McWhirter density criterion for a dipole-allowed line

Lecturer: Take two levels of an ion, lower l and upper u, with statistical weights g_l and g_u and energy gap ΔE. Local thermodynamic equilibrium (LTE) of this pair means that n_u/n_l has the Boltzmann value at the electron temperature T. We want the electron density n_e at which collisional de-excitation is ten times as fast as spontaneous decay:

n_e q_ul ≥ 10 A. (1)

Here q_ul is the de-excitation rate coefficient and A the spontaneous decay rate from u to l. I use SI formulas, with m the electron mass, e the elementary charge and k the Boltzmann constant.

Student: Why should ten times have anything to do with a Boltzmann ratio? You are comparing two ways down and ignoring the way up.

Lecturer: Then let us include the way up. The premises are that electron collisions and spontaneous decay couple the two levels, that no other process does, that absorption and stimulated emission are left out, and that the populations are steady at fixed n_e and T. Gains and losses of u balance:

n_l n_e q_lu = n_u (n_e q_ul + A).

Without A, the balance must give the Boltzmann ratio, because the electrons are Maxwellian at T. So q_lu/q_ul = (g_u/g_l) exp(−ΔE/kT). Dividing the full balance by n_l n_e q_ul gives

n_u/n_l = (g_u/g_l) exp(−ΔE/kT) / [1 + A/(n_e q_ul)]. (2)

The denominator falls as n_e rises. At equality in (1) it is 1 + 1/10, so the ratio is 10/11 of its Boltzmann value. Condition (1) is therefore equivalent to a population ratio at most 1/11 below Boltzmann.

Student: You still need A and q_ul, and both depend on the oscillator strength. If I don't know it, I'm stuck.

Lecturer: Write both rates with it and see. Let S be the line strength, the squared dipole matrix element summed over all states of both levels, and let ω = ΔE/ħ. The dipole decay rate and the absorption oscillator strength f are

A = ω³S/(3πε₀ħc³g_u),
f = 2mωS/(3ħe²g_l).

The second gives S = 3ħe²g_l f/(2mω). Inserted in the first, it yields

A = (g_l/g_u) f e²ω²/(2πε₀mc³).

With e² = 4πε₀αħc, where α is the fine-structure constant, and ω = ΔE/ħ, this becomes

A = (g_l/g_u) f · 2αΔE²/(ħmc²). (3)

Student: That is the radiative half. A collision is not a photon, so why would f appear there?

Lecturer: It enters through a premise about the cross section. For a dipole-allowed transition I take Van Regemorter's formula, in which an electron of energy E ≥ ΔE excites the ion with cross section

σ_lu(E) = B/E,
B = (8π²/√3) a₀² E_R² f ḡ/ΔE. (4)

Here a₀ is the Bohr radius, E_R the Rydberg energy and ḡ the effective Gaunt factor, which I take as independent of E. From a₀ = ħ/(αmc) and E_R = α²mc²/2 we get a₀E_R = αħc/2, so

B = (2π²/√3) α²ħ²c² f ḡ/ΔE. (5)

Student: But that is excitation. Condition (1) needs the reverse process.

Lecturer: Microscopic reversibility supplies it. For nonrelativistic electrons and an ion heavy enough to be treated as fixed, with cross sections averaged over initial states and summed over final ones,

g_u ε σ_ul(ε) = g_l (ε + ΔE) σ_lu(ε + ΔE).

An electron arriving with energy ε leaves with ε + ΔE. Since (ε + ΔE) σ_lu(ε + ΔE) = B by (4),

σ_ul(ε) = (g_l/g_u) B/ε. (6)

Student: That diverges at ε = 0. Slow electrons would make your rate infinite.

Lecturer: Average it and check. The Maxwell distribution over energy is

F(ε) = (2/√π)(kT)^(−3/2) √ε exp(−ε/kT),

and the speed is v = √(2ε/m). The rate coefficient is the integral of σ_ul v F over ε from 0 to ∞. One factor √ε comes from v and another from F, and their product cancels the 1/ε of the cross section. What remains is

q_ul = (g_l/g_u) B √(2/m) (2/√π)(kT)^(−3/2) ∫₀^∞ exp(−ε/kT) dε.

The integral equals kT, so

q_ul = (g_l/g_u) B √(8/(πmkT)). (7)

Student: And does the excitation rate agree with the Boltzmann relation you used for (2)? You got that from an equilibrium argument, not from this cross section.

Lecturer: It does. Average σ_lu = B/E in the same way. The integrand is again a bare exponential, but the integral now starts at the threshold ΔE and equals kT exp(−ΔE/kT). Hence

q_lu = B √(8/(πmkT)) exp(−ΔE/kT).

Divided by (7), this is (g_u/g_l) exp(−ΔE/kT), as required.

Student: Now the cancellation. Show me that nothing of f survives.

Lecturer: Divide (3) by (7), with B from (5). The factor (g_l/g_u) f stands in both rates and drops out:

A/q_ul = [2αΔE²/(ħmc²)] · [√3 ΔE/(2π²α²ħ²c²ḡ)] · √(πmkT/8).

Multiply the first two brackets:

A/q_ul = [√3 ΔE³/(π²αḡħ³mc⁴)] · √(πmkT/8).

Next use √(mkT)/(mc) = √(kT/(mc²)) and √3 · √(π/8)/π² = √(3/(8π³)). Condition (1) becomes

n_e ≥ (10/(αḡ)) √(3/(8π³)) (ΔE/(ħc))³ √(kT/(mc²)). (8)

The cube is an inverse volume and every other factor is a pure number, so the right side is a density.

Student: What if f is zero? Your cancellation divides zero by zero.

Lecturer: Yes, so f > 0 is one of the premises. For f = 0, formulas (3) and (4) make both rates vanish, and their ratio gives no bound.

Student: The temperature dependence also looks backwards. A hotter plasma should collide more, yet you ask for more electrons.

Lecturer: Look at (7). De-excitation has no threshold, and with the cross section (6) its rate coefficient falls as T^(−1/2). A does not depend on T. The density must therefore rise as T^(1/2) to keep their ratio fixed.

Student: And the cube of the gap?

Lecturer: Two powers come from A in (3), and one comes from the 1/ΔE in B. For an EUV line, ΔE is its photon energy. At equal T and ḡ, doubling the gap multiplies the required density by 8.

Student: Then if one line passes, I can declare the whole ion to be in LTE.

Lecturer: No. LTE of the ion requires Boltzmann ratios for all its level pairs. Suppose n_e sits at the bound for one pair. Another pair that obeys the same premises, with twice the gap and the same ḡ, then has one eighth of the density it needs. Passing (8) for one line establishes the ratio for that pair, within the tolerance of (2).

Student: Give me the form with T in kelvin and ΔE in electronvolts.

Lecturer: That needs a value for ḡ. With an assumed ḡ = 0.2, putting the constants into (8) gives

n_e ≥ 1.27 × 10¹² × T^(1/2) × ΔE³ cm⁻³, (9)

where T and ΔE stand for the numerical values in K and eV. For another constant ḡ, the coefficient scales as 1/ḡ.

Student: Then try it on a visible line of Sn⁺ in a tin afterglow. But an afterglow decays, and you assumed steady populations.

Lecturer: We keep that premise and hold n_e and T fixed while the populations settle. Treat the line as a model dipole-allowed transition with an assumed gap of 2.5 eV, and keep the assumed ḡ. The afterglow has kT = 1 eV, which is T = 11605 K. Then T^(1/2) = 107.7 and ΔE³ = 15.625 in the units of (9), so

n_e ≥ 2.14 × 10¹⁵ cm⁻³.

At this density the model line's upper-to-lower population ratio is 10/11 of its Boltzmann value, whatever its nonzero oscillator strength.

Compared with the model line, a pair with twice the gap approaches its Boltzmann ratio only at higher electron density, as the plot of (2) shows for kT = 1 eV and ḡ = 0.2 in both cases. At the density where the model line reaches 10/11 of its Boltzmann value, the other pair is only at 0.56 of its own. It reaches 10/11 at 8 times that density.

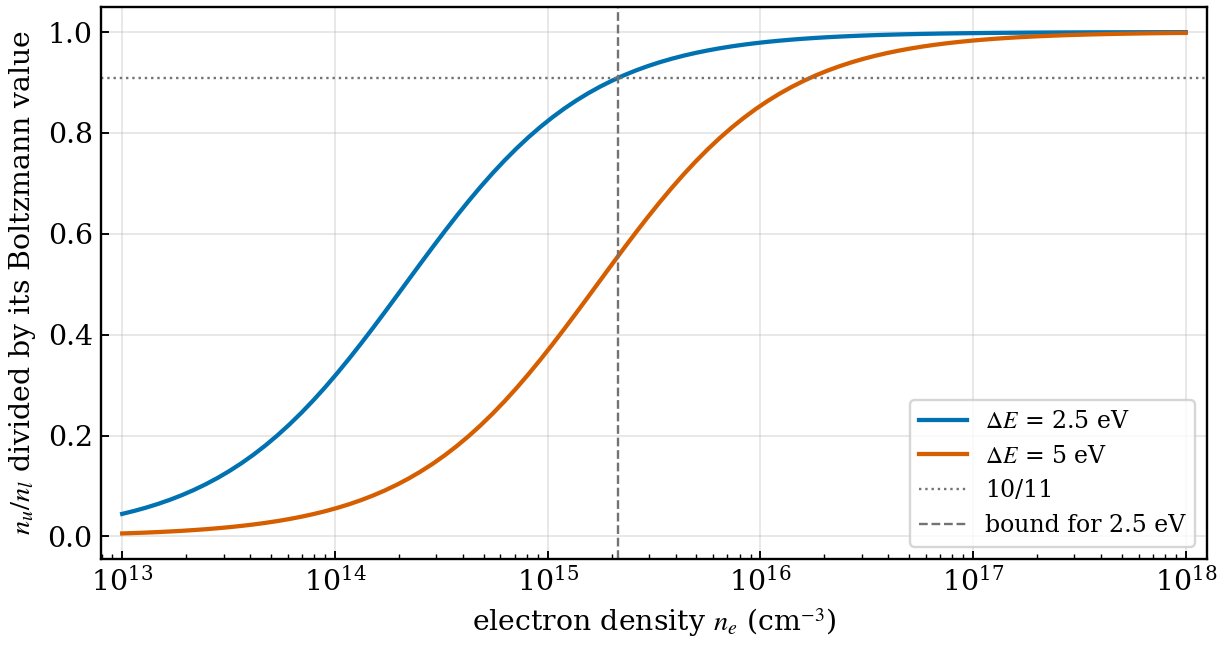

